Effective expansion of a wafer filled with through-silicon vias: two derivations

The statement I want to establish

A wafer contains vias that fill an area fraction f. Via and matrix have the same isotropic elastic constants but different linear expansion coefficients, α_v and α_s. The wafer carries no external load. Then its average expansion coefficient is, in every in-plane direction and along the via axis,

α_eff = (1 − f) α_s + f α_v,

wherever the vias stand. I derive this twice. Route A averages the thermal stress. Route B finds the expansion from the entropy change under a mechanical load and does not use the thermal stress field.

Conventions and premises

The wafer is a disc of radius R, thickness h and volume V = πR²h, with z along its axis. Each via is a straight prism from face to face, so its share of the area equals its share of the volume. The temperature is uniform and rises from T0 to T = T0 + θ. At T0 the wafer is free of stress, and displacements u are counted from there. Strains are small:

ε_ij = (∂_i u_j + ∂_j u_i)/2.

Tensile stress is positive, and repeated indices are summed. Via and matrix are bonded, so u and the traction are continuous across each interface. Angle brackets denote the volume average, ⟨g⟩ = (1/V) ∫ g dV.

With Lamé constants λ and μ, the same in both materials, I write κ = 3λ + 2μ. This is three times the bulk modulus. Hooke's law with thermal expansion is

σ_ij = λ ε_kk δ_ij + 2μ ε_ij − κ α θ δ_ij,

where α equals α_v in the vias and α_s elsewhere. I take μ > 0 and κ > 0, so that the elastic energy is positive for every nonzero strain. Young's modulus is E = μκ/(λ + μ) and Poisson's ratio is ν = λ/[2(λ + μ)], which give κ = E/(1 − 2ν).

What "average expansion" means

I define the average by the displacement of the outer surface. For a fixed unit vector m, let

X_m = ∮ (m·n)(m·u) dS,

where n is the outward normal. The average strain along m is e_m = X_m/V, and the average expansion coefficient along m is e_m/θ.

For m = z the rim drops out, because n_z = 0 there. What remains is the integral of u_z over the top face minus that over the bottom face. Division by V gives the mean thickness change divided by h. The faces of the vias are included in this mean.

For the plane I add the x and y cases. The two faces drop out, and on the rim n_x u_x + n_y u_y = u_r. With ū_r as the mean of u_r over the rim area 2πRh,

(e_x + e_y)/2 = 2πRh ū_r/(2πR²h) = ū_r/R.

So the average in-plane strain is the mean radial displacement of the rim divided by the radius.

Route A: averaging the thermal stress

Step A1. I turn the surface integral into a volume integral. The divergence theorem, applied in each via and in the matrix, gives the volume integral of m_i m_j ∂_i u_j. Each interface appears twice, with opposite normals. Since u is continuous, these two contributions cancel. Hence

X_m = ∫ m_i m_j ε_ij dV, or e_m = m_i m_j ⟨ε_ij⟩.

Step A2. I show that the average stress vanishes. In equilibrium without body forces ∂_k σ_jk = 0, and therefore

∂_k (x_i σ_jk) = σ_ji + x_i ∂_k σ_jk = σ_ij.

I integrate over each material and add. The interface terms cancel because the traction is continuous. The outer surface leaves

∫ σ_ij dV = ∮ x_i t_j dS, with t_j = σ_jk n_k.

The wafer is free of load, so t_j = 0 on its whole surface and

⟨σ_ij⟩ = 0.

The stress at a given point need not vanish. Its positive and negative parts balance over the volume, component by component.

Step A3. I solve Hooke's law for the strain:

ε_ij = α θ δ_ij + [(1 + ν) σ_ij − ν σ_kk δ_ij]/E.

Now I average. Since E and ν have the same values everywhere, they come out of the integral:

⟨ε_ij⟩ = ⟨α⟩ θ δ_ij + [(1 + ν) ⟨σ_ij⟩ − ν ⟨σ_kk⟩ δ_ij]/E = ⟨α⟩ θ δ_ij.

Step A4. The coefficient α takes two values, on volume fractions f and 1 − f. Its average is ⟨α⟩ = (1 − f) α_s + f α_v. With m_i m_i = 1, step A1 gives

e_m = [(1 − f) α_s + f α_v] θ

for every direction m. This is the stated result. The positions of the vias enter ⟨α⟩ through their total volume alone, so moving a via leaves e_m unchanged.

Route B: entropy under a test load

Here I use a thermodynamic identity. The change of X_m with temperature equals the change of entropy with the load that works on X_m. That load produces a uniform stress, which I can write down without solving for the field around any via.

Step B1. The free energy per volume is

ψ = (λ/2)(ε_kk)² + μ ε_ij ε_ij − κ α (T − T0) ε_kk + ψ0(T),

where ψ0 may differ between via and matrix. Its derivative with respect to strain is the stress given by Hooke's law above. The entropy per volume is

s = −∂ψ/∂T = κ α ε_kk − dψ0/dT.

Step B2. I apply a test traction p (m·n) m to the outer surface, where p is a constant stress. Its potential energy is −p X_m. The total potential is

Π(u; T, p) = ∫ ψ dV − p X_m[u].

The load does no work in a rigid motion. For a translation this follows from ∮ n dS = 0. For a small rotation u = ω × x, the divergence theorem gives X_m = V m·(ω × m) = 0. Since the elastic energy is positive for every nonzero strain, Π has a minimum in u that is unique up to rigid motions. At the minimum the body is in equilibrium under the test traction.

Let G(T, p) be the minimum value. When T or p changes slightly, the accompanying change of u does not alter Π to first order, because Π is stationary there. What remains is the explicit dependence:

∂G/∂T = −S, ∂G/∂p = −X_m,

with S = ∫ s dV. The equilibrium equations are linear, so the minimising displacement is linear in θ and p. The part of G that depends on p is therefore a quadratic polynomial in θ and p, and its mixed derivatives are equal:

(∂X_m/∂T) at fixed p = (∂S/∂p) at fixed T.

Step B3. I find the displacement per unit p. By linearity it is the response at T = T0, where the thermal term is absent. I try the uniform stress σ_ij = p m_i m_j. It satisfies ∂_k σ_jk = 0, and it gives the traction p m_j (m·n) required on the surface. It is also continuous across each interface. The strain is

ε_ij = p [(1 + ν) m_i m_j − ν δ_ij]/E.

Because E and ν are the same in via and matrix, this strain is uniform and belongs to the continuous displacement u_i = ε_ij x_j. The trial field meets all conditions, and by uniqueness it is the solution. Its trace is

ε_kk = p (1 − 2ν)/E = p/κ.

Step B4. I insert this trace into the entropy. The load changes the entropy per volume by κ α p/κ = α p, so

∂S/∂p = ∫ α dV = V [(1 − f) α_s + f α_v].

This derivative depends on neither T nor p. The identity of step B2 can therefore be integrated from T0 to T at p = 0. With X_m = 0 in the initial state,

X_m = V [(1 − f) α_s + f α_v] θ.

Division by Vθ gives the coefficient along m. The choice m = z gives the axial value, and any m in the plane gives the in-plane value. They are equal.

What each route assumes

Both routes use small strains, linear elasticity, perfect bonding, equal isotropic elastic constants and a surface free of load. Neither requires a periodic or symmetric array, round vias or a small f.

Route A needs the balance of forces and Hooke's law at the final temperature. It does not need a free energy. The elastic constants may change with temperature, provided that they stay equal in the two materials. If α changes with temperature, αθ is replaced by its integral over the temperature interval, and the averaging is unchanged. If the elastic constants do not depend on temperature, the temperature may also vary from point to point. The result of step A3 is then ⟨αθ⟩ δ_ij in place of ⟨α⟩ θ δ_ij.

Route B needs a free energy, a uniform temperature and stable equilibrium. As written, it also takes λ, μ and α as constant between T0 and T. In return, it requires no knowledge of the thermal stress, not even of its average.

The premise of equal elastic constants enters the two routes at different places. In route A it lets me take the compliance out of the average. If the vias have compliance C_v and the matrix has compliance C_s, both taken as fourth-rank tensors acting on the stress, then ⟨σ⟩ = 0 leaves

⟨ε⟩ = ⟨α⟩ θ 1 + f (C_v − C_s) : ⟨σ⟩_v,

where 1 is the unit tensor and ⟨σ⟩_v is the average over the vias. The additional term vanishes when the compliances are equal. In route B the same premise makes the strain under the test load uniform. Without it, α is weighted by the local value of κ ε_kk, and the average need not be ⟨α⟩.

A case I can solve completely

As a check I take one via of radius a in the centre of a long rod of outer radius b, so f = a²/b². Cross-sections stay plane, the axial strain is e, the outer surface is free, and the resultant axial force is zero. The radial displacement is

u = A r for r < a, u = B r + q a²/r for a < r < b.

Continuity of u at r = a gives A = B + q. Continuity of the radial stress there gives

2(λ + μ)(A − B) + 2μ q = κ (α_v − α_s) θ,

and hence q = κ (α_v − α_s) θ/[2(λ + 2μ)].

Let w = B + f q be the rim displacement divided by b. The free rim requires

2(λ + μ) B + λ e − 2μ f q = κ α_s θ.

I replace B by w − f q and insert q:

2(λ + μ) w + λ e = κ [(1 − f) α_s + f α_v] θ.

The axial stress, integrated over the cross-section and set to zero, gives

2λ w + (λ + 2μ) e = κ [(1 − f) α_s + f α_v] θ.

The determinant of these two equations is 2μκ, which is positive, so the solution is unique. It is

w = e = [(1 − f) α_s + f α_v] θ,

in agreement with both routes. The stresses inside the via are uniform:

σ_r = −(1 − f) E (α_v − α_s) θ/[2(1 − ν)], σ_z = 2σ_r.

In the matrix the axial stress is f E (α_v − α_s) θ/(1 − ν). Multiplied by its area fraction 1 − f, it balances the contribution f σ_z of the via.

Numbers for a wafer

I take a wafer of diameter 300 mm, thinned to 0.05 mm, with an average copper area of 0.1 percent. The copper then covers 70.7 mm² of the wafer area. For α_v I use the compiled value for copper, 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL). For the silicon matrix I use an assumed α_s = 2.5 ppm/K. Both coefficients are held constant during a rise of 100 K from 293 K, and the elastic constants are taken as equal. The results are those of this model:

α_eff = 2.514 ppm/K.

The copper raises the coefficient by 0.0140 ppm/K, which is 0.560 percent of α_s.

The mean diameter grows by α_eff θ · 2R = 0.07542 mm. Of this, 420 nm is the difference from a wafer without vias. The mean thickness grows by α_eff θ h = 12.6 nm. Another layout with the same total copper area gives the same two mean changes.

As an example of local stress in the long rod with plane cross-sections, I put the same f and θ into its solution, with an assumed Young's modulus of 150 GPa and an assumed Poisson's ratio of 0.25. The via then carries σ_r = −140 MPa and σ_z = −280 MPa, both compressive. The axial stress in the matrix is 0.280 MPa, tensile. Weighted by area, the two axial stresses add to zero, and the rod expands by the coefficient α_eff given above.

Via area fraction f is varied over its full range in the plot of the axial stresses in the via and the matrix of this rod, each weighted by its share of the cross-section. Held fixed are θ = 100 K, α_v = 16.5 ppm/K, α_s = 2.5 ppm/K, E = 150 GPa and ν = 0.25. The two curves are mirror images about zero, so the contributions cancel at every f, even at f = 1/2, where each is largest in magnitude.

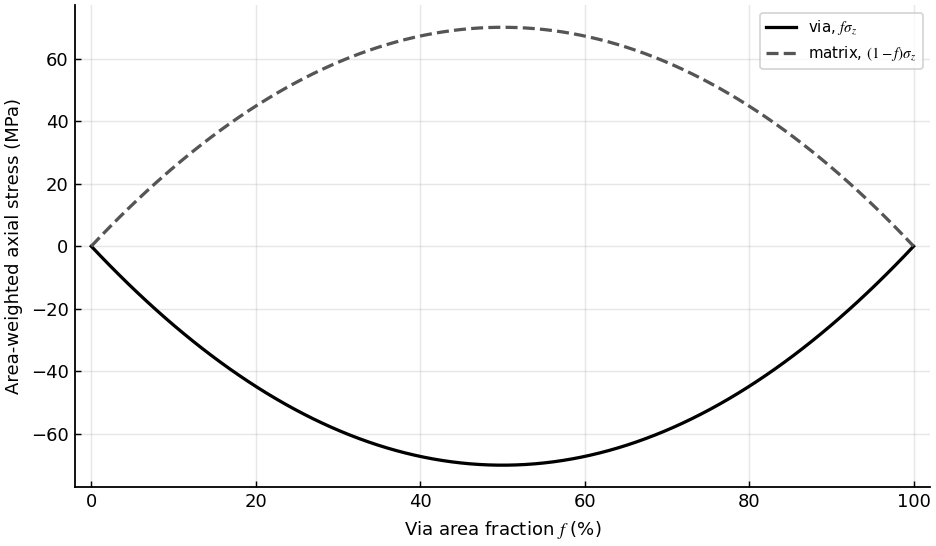

